# Intervalley coupling of a donor: X valleys and a sulfur donor in GaP

**Problem.** Derive the term that couples different conduction-band minima in the effective-mass equation of a donor. Evaluate it for a screened Coulomb potential and 1s envelopes, and apply it to a three-valley model of GaP:S.

## 1. Premises and conventions

1. The perfect crystal has Bloch functions $\phi_{\mathbf k}=V^{-1/2}u_{\mathbf k}(\mathbf r)e^{i\mathbf k\cdot\mathbf r}$, normalised in the volume $V$. The cell average of $|u_{\mathbf k}|^2$ is 1.
2. The donor state is built from one conduction band, with wave vectors $\mathbf k_j+\boldsymbol\kappa$ in separate neighbourhoods of equivalent minima $\mathbf k_j$. There $u_{\mathbf k_j+\boldsymbol\kappa}$ is replaced by $u_j\equiv u_{\mathbf k_j}$, and the band energy by $E_c+\hbar^2\kappa^2/2m$, with an isotropic mass $m$.
3. After the projection onto Bloch functions, sums over $\boldsymbol\kappa$ are extended to all $\boldsymbol\kappa$, and overlaps between different valleys are set to zero.
4. The donor is a fixed point charge $+e$ at the origin, screened by the crystal. The electron's potential energy is $U(r)$. SI units are used, and $e>0$.

## 2. The multivalley equation

Write the donor state and its envelopes as

$$\psi=\sum_j\sum_{\boldsymbol\kappa}A_j(\boldsymbol\kappa)\,\phi_{\mathbf k_j+\boldsymbol\kappa},\qquad F_j(\mathbf r)=V^{-1/2}\sum_{\boldsymbol\kappa}A_j(\boldsymbol\kappa)e^{i\boldsymbol\kappa\cdot\mathbf r}.$$

Insert $\psi$ into $(H_0+U)\psi=E\psi$ and project onto $\phi_{\mathbf k_i+\boldsymbol\kappa}$. Orthonormality of the Bloch functions and premise 2 give

$$\left(E_c+\frac{\hbar^2\kappa^2}{2m}\right)A_i(\boldsymbol\kappa)+V^{-1/2}\sum_j\int e^{-i\boldsymbol\kappa\cdot\mathbf r}\,u_i^*u_j\,e^{i(\mathbf k_j-\mathbf k_i)\cdot\mathbf r}\,U F_j\,d^3r=E A_i(\boldsymbol\kappa).$$

The product $u_i^*u_j$ has the period of the lattice, so it is a Fourier series over reciprocal lattice vectors:

$$u_i^*u_j=\sum_{\mathbf G}C_{ij}(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r}.$$

Multiply the projected equation by $V^{-1/2}e^{i\boldsymbol\kappa\cdot\mathbf r}$ and sum over $\boldsymbol\kappa$:

$$\left(E_c-\frac{\hbar^2\nabla^2}{2m}\right)F_i+\sum_j\left[\sum_{\mathbf G}C_{ij}(\mathbf G)e^{i(\mathbf k_j-\mathbf k_i+\mathbf G)\cdot\mathbf r}\right]U F_j=E F_i .$$

The terms with $j\neq i$ are the intervalley terms. Their matrix element between two envelopes is

$$\boxed{D_{ij}=\sum_{\mathbf G}C_{ij}(\mathbf G)\int F_i^*F_j\,U(r)\,e^{i(\mathbf k_j-\mathbf k_i+\mathbf G)\cdot\mathbf r}\,d^3r}$$

Exchanging $i$ and $j$ gives the complex conjugate, so the matrix $D$ is Hermitian.

## 3. Coulomb integral with 1s envelopes

Give every valley the same normalised envelope $F=(\pi a^3)^{-1/2}e^{-r/a}$. It is the ground state for the long-range potential $-e^2/(4\pi\varepsilon_0\varepsilon_s r)$, where $\varepsilon_s$ is the static dielectric constant, if

$$a=\frac{4\pi\varepsilon_0\varepsilon_s\hbar^2}{m e^2}.$$

For later use, include a factor $e^{-\lambda r}$ with $\lambda\ge 0$ and define

$$I(\lambda)=\int F^2\,\frac{e^{-\lambda r}}{r}\,e^{i\mathbf q\cdot\mathbf r}\,d^3r .$$

The integral of $e^{i\mathbf q\cdot\mathbf r}$ over directions is $4\pi\sin(qr)/(qr)$. With $s=\lambda+2/a$,

$$I(\lambda)=\frac{4}{a^3q}\int_0^\infty \sin(qr)\,e^{-sr}\,dr=\frac{4}{a^3q}\,\frac{q}{q^2+s^2}=\frac{4}{a^3\left[q^2+(\lambda+2/a)^2\right]} .$$

For a constant $\varepsilon_s$ set $\lambda=0$. Each Fourier term then contains

$$J(q)=-\frac{e^2}{4\pi\varepsilon_0\varepsilon_s a}\,\frac{1}{1+(qa/2)^2}.$$

Relative to the intravalley value $J(0)$ this is $1/[1+(qa/2)^2]$, which tends to $4/(qa)^2$ for $qa\gg1$.

## 4. Screening that depends on wave vector

Let the model crystal have the assumed dielectric function

$$\frac1{\varepsilon(k)}=\frac1{\varepsilon_s}+\left(1-\frac1{\varepsilon_s}\right)\frac{k^2}{k^2+\lambda^2}.$$

The Fourier transform of the potential is $-e^2/[\varepsilon_0\varepsilon(k)k^2]$. Since $4\pi/(k^2+\lambda^2)$ is the transform of $e^{-\lambda r}/r$,

$$U(r)=-\frac{e^2}{4\pi\varepsilon_0 r}\left[\frac1{\varepsilon_s}+\left(1-\frac1{\varepsilon_s}\right)e^{-\lambda r}\right].$$

Adding $I(0)$ and $I(\lambda)$ with these weights gives

$$J(q)=-\frac{e^2}{4\pi\varepsilon_0a}\left[\frac{1/\varepsilon_s}{1+(qa/2)^2}+\frac{1-1/\varepsilon_s}{(1+\lambda a/2)^2+(qa/2)^2}\right].$$

Now let $qa\to\infty$ at fixed $\lambda/q$. Multiplied by $(qa/2)^2$, the bracket tends to

$$\frac1{\varepsilon_s}+\frac{1-1/\varepsilon_s}{1+\lambda^2/q^2}=\frac1{\varepsilon(q)} .$$

Hence, to leading order in $1/(qa)$,

$$J(q)\simeq-\frac{e^2}{4\pi\varepsilon_0\,\varepsilon(q)\,a}\,\frac{1}{1+(qa/2)^2}.$$

Relative to the intravalley term of the long-range potential, the intervalley term is of order $[\varepsilon_s/\varepsilon(q)]\,4/(qa)^2$.

## 5. Coupling between X valleys

Take a zinc-blende crystal with cube edge $L$ and assume that its minima lie at the three X points. Two of them are $\mathbf k_x=(2\pi/L)(1,0,0)$ and $\mathbf k_y=(2\pi/L)(0,1,0)$. The points $\mathbf k_x$ and $-\mathbf k_x$ differ by a reciprocal lattice vector and count as one valley.

With $X=2\pi x/L$ and $Y=2\pi y/L$, the assumed Bloch functions are, apart from the factor $V^{-1/2}$, the standing waves $\sqrt2\cos X$, $\sqrt2\cos Y$ and the corresponding one along $z$. Each has an antinode at the donor. Their periodic parts are

$$u_x=\frac{1+e^{-2iX}}{\sqrt2},\qquad u_y=\frac{1+e^{-2iY}}{\sqrt2},$$

so that

$$u_x^*u_y=\tfrac12\left(1+e^{2iX}+e^{-2iY}+e^{2iX-2iY}\right).$$

Thus four coefficients $C_{xy}(\mathbf G)$ equal $1/2$ and the others vanish. Adding $\mathbf k_y-\mathbf k_x$ to the four vectors $\mathbf G$ gives $\mathbf q=(2\pi/L)(\pm1,\pm1,0)$, with all four sign choices. They share the length

$$q=\sqrt2\,\frac{2\pi}{L},$$

and therefore

$$D=D_{xy}=4\cdot\tfrac12\,J(q)=2J(q).$$

Permuting the cubic axes gives the same $D$ for the other two pairs, and one common diagonal energy $H_0$. Setting $F_j=\alpha_jF$ and projecting the multivalley equation onto $F$ yields

$$\begin{pmatrix}H_0&D&D\\D&H_0&D\\D&D&H_0\end{pmatrix}\begin{pmatrix}\alpha_x\\\alpha_y\\\alpha_z\end{pmatrix}=E\begin{pmatrix}\alpha_x\\\alpha_y\\\alpha_z\end{pmatrix}.$$

The vector $(1,1,1)/\sqrt3$ has energy $H_0+2D$. Any vector with $\alpha_x+\alpha_y+\alpha_z=0$ has energy $H_0-D$, which makes a doublet. Since $J(q)<0$, $D$ is negative, and the singlet lies below the doublet by

$$\Delta=-3D=-6J(q).$$

## 6. Numerical illustration: a model of GaP:S

The sulfur donor is represented by the charge $+e$ at a phosphorus site. The static dielectric constant is $\varepsilon_s=11.1$ (300 K, compiled value, Ioffe Institute). The remaining parameters are assumed: $m=0.35\,m_e$, $L=0.545$ nm and $\lambda=20$ nm$^{-1}$.

| Quantity | Value |
|---|---|
| Envelope radius $a$ | 1.68 nm |
| Coupling wave number $q$ | 16.3 nm$^{-1}$ |
| $qa/2$ | 13.7 |
| $1/[1+(qa/2)^2]$ | 0.00531 |
| $\varepsilon(q)$ | 2.21 |
| $D$ with constant $\varepsilon_s$ | −0.822 meV |
| $D$ from the leading-order form with $\varepsilon(q)$ | −4.13 meV |
| $D$ from the full expression for $J(q)$ | −3.92 meV |

The full expression gives a singlet–doublet splitting of

$$\Delta=-3D=11.8\ \text{meV}.$$

In this model, the weaker screening at $q$ makes the coupling larger in magnitude than the constant $\varepsilon_s$ does. The splitting belongs to the model with the assumed mass, cube edge, screening function and Bloch functions.

The splitting $\Delta$ falls as $\lambda$ grows and approaches the value for constant $\varepsilon_s$. It is plotted against $\lambda$ from the full expression for $J(q)$ and from the leading-order form, with $\varepsilon_s=11.1$, $m=0.35\,m_e$ and $L=0.545$ nm held fixed. The two curves meet at $\lambda=0$, and for larger $\lambda$ in the plotted range the leading-order form lies slightly above the full result.

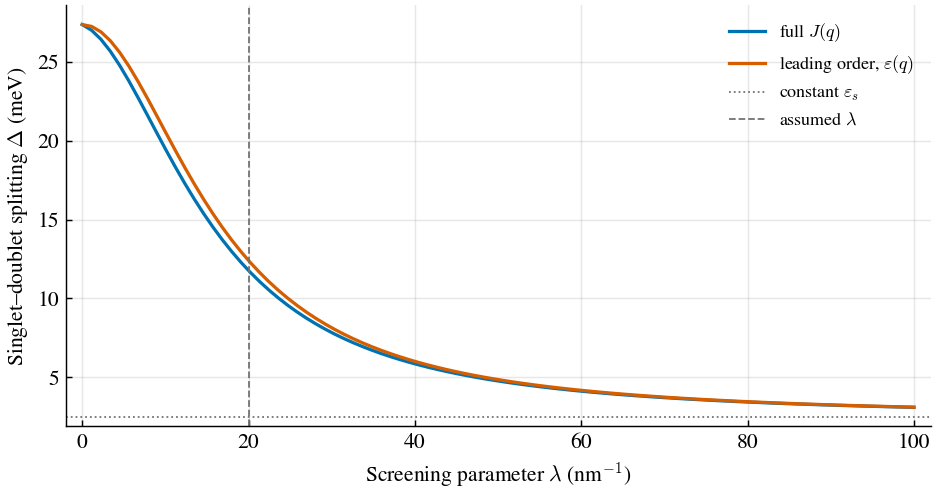

